\section*{Does SiHCl$_3$ on Si(100) really deposit no silicon when there is no H$_2$ carrier?}

I am dosing SiHCl$_3$ on hot Si(100) without an H$_2$ carrier. A chlorine count says that an adsorbed molecule SiH$_a$Cl$_{4-a}$ deposits $a-1$ silicon atoms net: $+1$ for SiH$_2$Cl$_2$, $0$ for SiHCl$_3$ and $-1$ for SiCl$_4$. The count assumes that all the hydrogen leaves as HCl. Two hydrogen atoms on the surface could also meet and leave as H$_2$. Where does the assumption enter, what is the first correction without it, and how large is that correction in my case?

\section*{Answer}

\textbf{Each H$_2$ molecule that forms on the surface costs one silicon atom.} Your zero for SiHCl$_3$ therefore becomes a net loss as soon as any H$_2$ is released. In the rate model below, whose rate constants are assumed, the loss is 0.0337 Si atoms per adsorbed molecule.

\subsection*{Where the assumption enters}

Take these premises:
\begin{itemize}
\item Every molecule counted as adsorbed breaks up completely and does not desorb intact.
\item Chlorine leaves as HCl or as SiCl$_2$, and silicon leaves as SiCl$_2$.
\item Hydrogen leaves as HCl or as H$_2$, and no product returns to the surface.
\item The amounts of H and Cl on the surface are the same at the end of the count as at the start. This holds in a steady state, and also for a pulse that begins and ends with a clean surface.
\end{itemize}

Per adsorbed molecule, let $n_{\mathrm{HCl}}$, $n_{\mathrm{SiCl_2}}$ and $n$ be the numbers of HCl, SiCl$_2$ and H$_2$ molecules released. Let $Y$ be the net number of silicon atoms gained by the solid, adsorbed silicon included. Conservation of H, Cl and Si gives
\begin{equation}
\begin{aligned}
n_{\mathrm{HCl}}+2n&=a,\\
n_{\mathrm{HCl}}+2n_{\mathrm{SiCl_2}}&=4-a,\\
n_{\mathrm{SiCl_2}}+Y&=1 .
\end{aligned}
\end{equation}

These are three equations for four unknowns. The assumption supplies the missing one, $n=0$. Then $n_{\mathrm{HCl}}=a$, the remaining $4-2a$ chlorine atoms leave in $2-a$ molecules of SiCl$_2$, and $Y=a-1$. For your molecule the overall reaction is
\begin{equation}
\mathrm{SiHCl_3}\rightarrow \mathrm{HCl}+\mathrm{SiCl_2},
\end{equation}
which returns to the gas as much silicon as it brought.

\subsection*{Dropping it}

Now keep $n$. The first balance gives $n_{\mathrm{HCl}}=a-2n$, the second gives $n_{\mathrm{SiCl_2}}=2-a+n$, and the third gives
\begin{equation}
Y=a-1-n .
\end{equation}

The reason for the coefficient $-1$ is simple. An H$_2$ molecule takes away two hydrogen atoms that would have removed two chlorine atoms as HCl. Those two chlorine atoms now leave as one SiCl$_2$, which carries one silicon atom.

Since $n_{\mathrm{HCl}}$ cannot be negative, $n\le a/2$. For SiHCl$_3$ this means
\begin{equation}
-\tfrac12\le Y\le 0 .
\end{equation}
The lower end is the reaction in which all hydrogen leaves as H$_2$:
\begin{equation}
2\,\mathrm{SiHCl_3}+\mathrm{Si}\rightarrow \mathrm{H_2}+3\,\mathrm{SiCl_2}.
\end{equation}
For SiH$_2$Cl$_2$ the same limits read $0\le Y\le 1$, so there the H$_2$ branch reduces deposition but cannot turn it into etching. For SiHCl$_3$ the uncorrected yield is zero, and the correction sets the sign.

\subsection*{What fixes the amount of H$_2$}

Atom counting stops here, because $n$ depends on which encounters on the surface are faster. Take a uniform, well-mixed adsorbed layer. Let $\theta_{\mathrm H}$ and $\theta_{\mathrm{Cl}}$ be the numbers of adsorbed H and Cl atoms per surface silicon atom, and let $J$ be the number of SiHCl$_3$ molecules adsorbed per surface silicon atom and unit time. Assume pairwise desorption with rates, also per surface silicon atom,
\begin{equation}
r_1=k_1\theta_{\mathrm H}\theta_{\mathrm{Cl}},\qquad
r_2=k_2\theta_{\mathrm H}^2,\qquad
r_3=k_3\theta_{\mathrm{Cl}}^2
\end{equation}
for HCl, H$_2$ and SiCl$_2$ in that order. Each rate counts molecules released, and the $k_i$ do not depend on coverage. In the steady state,
\begin{equation}
J=r_1+2r_2,\qquad 3J=r_1+2r_3 .
\end{equation}

Subtracting the first balance from the second gives $r_3=J+r_2$. The solid gains silicon at the rate $J-r_3=-r_2$, which is again one atom lost per H$_2$.

To find $n=r_2/J$, eliminate $J$ and write $u=\theta_{\mathrm H}/\theta_{\mathrm{Cl}}$. Division by $2\theta_{\mathrm{Cl}}^2$ leaves
\begin{equation}
3k_2u^2+k_1u-k_3=0 .
\end{equation}
The product of the two roots is negative, so one root is positive:
\begin{equation}
u=\frac{k_1}{6k_2}\,(w-1),\qquad
w=\sqrt{1+12p},\qquad
p=\frac{k_2k_3}{k_1^2}.
\end{equation}

The adsorption rate has dropped out. At fixed rate constants, a stronger dose raises both coverages by the same factor and leaves the branching between H$_2$ and HCl unchanged. Inserting $u$ gives
\begin{equation}
n=\frac{k_2u}{k_1+2k_2u}=\frac{w-1}{2(w+2)}=\frac{6p}{(w+1)(w+2)} .
\end{equation}

\subsection*{The first correction}

For small $p$, $w$ tends to 1 and the last form gives $n\to p$. With the next term included,
\begin{equation}
Y=-p+5p^2+\dots,
\end{equation}
so the first correction to the zero yield of SiHCl$_3$ is
\begin{equation}
\boxed{\,Y^{(1)}=-\frac{k_2k_3}{k_1^2}\,}
\end{equation}

You can read this off directly. Without the H$_2$ branch, each adsorbed molecule releases one HCl and one SiCl$_2$, so $r_1=r_3$ and $\theta_{\mathrm H}/\theta_{\mathrm{Cl}}=k_3/k_1$. The ratio of H$_2$ to HCl molecules leaving such a layer is $k_2\theta_{\mathrm H}/(k_1\theta_{\mathrm{Cl}})=k_2k_3/k_1^2$.

The rate constant of SiCl$_2$ appears because slow SiCl$_2$ desorption lets chlorine accumulate. A hydrogen atom then meets chlorine more often than it meets hydrogen. A small $k_3$ can therefore keep $n$ small even when $k_2$ is larger than $k_1$.

For any $p>0$ we have $w>1$, hence $(w+1)(w+2)>6$ and $n<p$. The first correction overstates the loss in this model.

\subsection*{How large it is in your case}

The size depends on three rate constants at your surface temperature. I use assumed values for a model Si(100) surface, with the rate laws above:
\begin{itemize}
\item HCl desorption: $k_1=10\ \mathrm{s^{-1}}$ (assumed)
\item H$_2$ desorption: $k_2=20\ \mathrm{s^{-1}}$ (assumed)
\item SiCl$_2$ desorption: $k_3=0.2\ \mathrm{s^{-1}}$ (assumed)
\item adsorption rate: $J=0.01\ \mathrm{s^{-1}}$ per surface silicon atom (assumed)
\end{itemize}

They give $p=0.0400$. The first correction and the full solution of the model are
\begin{equation}
Y^{(1)}=-0.0400,\qquad Y=-0.0337.
\end{equation}
The first correction overstates the loss by 18.8\,\%.

The coverages are $\theta_{\mathrm{Cl}}=0.227$ and $\theta_{\mathrm H}=0.00410$. Their sum is below one, so the layer fits on the surface with one adsorbed atom per surface silicon atom. At this dose the solid loses as many silicon atoms as one surface layer contains in
\begin{equation}
t=\frac{1}{Jn},
\end{equation}
which is 2970 s.

Because the rate constants are assumed, it helps to see how the answer moves with $p$:

\begin{center}
\begin{tabular}{ccc}
$p=k_2k_3/k_1^2$ & first correction $Y^{(1)}$ & full model $Y$\\
\hline
0.01 & $-0.01$ & $-0.00953$\\
0.1 & $-0.1$ & $-0.0694$\\
1 & $-1$ & $-0.232$\\
10 & $-10$ & $-0.385$
\end{tabular}
\end{center}

For $p>1/2$ the first correction passes the stoichiometric bound of $-1/2$, so use the full expression there. The full expression approaches that bound as $p\to\infty$.

$p=k_2k_3/k_1^2$ is varied from 0.01 to 10 in the plot of the net loss $-Y$ per adsorbed SiHCl$_3$ molecule, and no other parameter enters. The two curves lie close together at small $p$ and separate as $p$ grows: the first correction crosses the stoichiometric bound, while the full model bends over and stays below it. The vertical line marks the assumed rate constants, at $p=0.0400$.

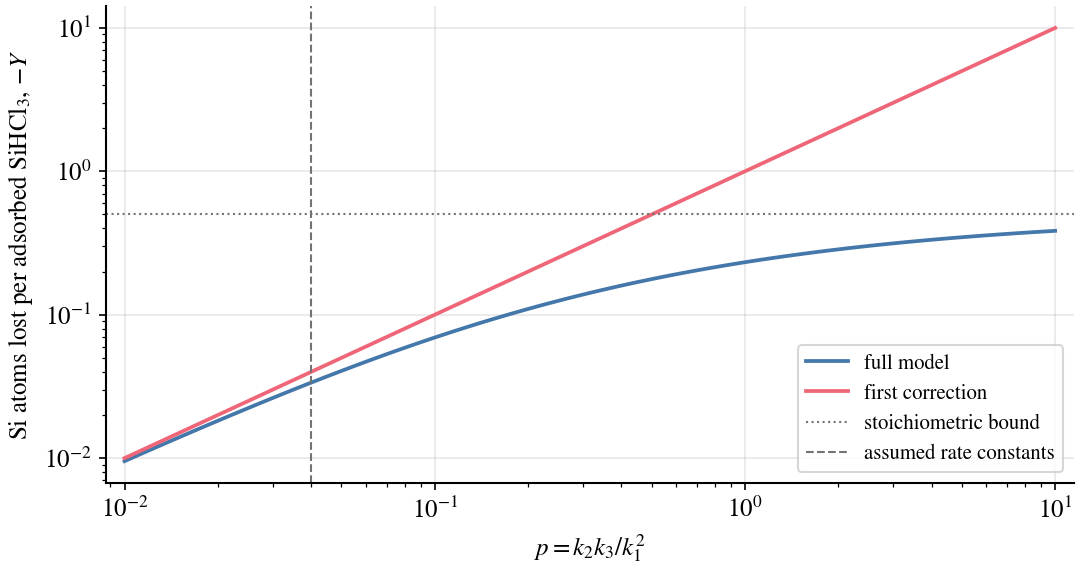

In the small-$p$ range the most sensitive input is $k_1$: halving it makes the first correction four times as large, while halving $k_2$ or $k_3$ halves it. If each rate constant follows an Arrhenius law with a temperature-independent prefactor and activation energy $E_i$, then
\begin{equation}
\frac{\mathrm d\ln p}{\mathrm dT}=\frac{E_2+E_3-2E_1}{k_{\mathrm B}T^2}.
\end{equation}
Heating the surface thus increases the loss per molecule if $E_2+E_3>2E_1$, and reduces it if the inequality is reversed.

\subsection*{Getting your own number without the rate constants}

If you can measure the molecular fluxes of H$_2$ and HCl leaving the surface, calibrated against each other, form their ratio $q=r_2/r_1$. Since $Y=-n$ for SiHCl$_3$, the hydrogen balance then gives
\begin{equation}
Y=-\frac{r_2}{r_1+2r_2}=-\frac{q}{1+2q}.
\end{equation}
This needs the premises of the atom count but none of the assumed rate laws. In the model above $q=0.0361$, which returns the same $Y=-0.0337$.

So keep $a-1$ as the yield for complete removal of hydrogen as HCl, and subtract the H$_2$ released per adsorbed molecule. For SiHCl$_3$ without H$_2$ uptake, that subtraction is the whole net yield.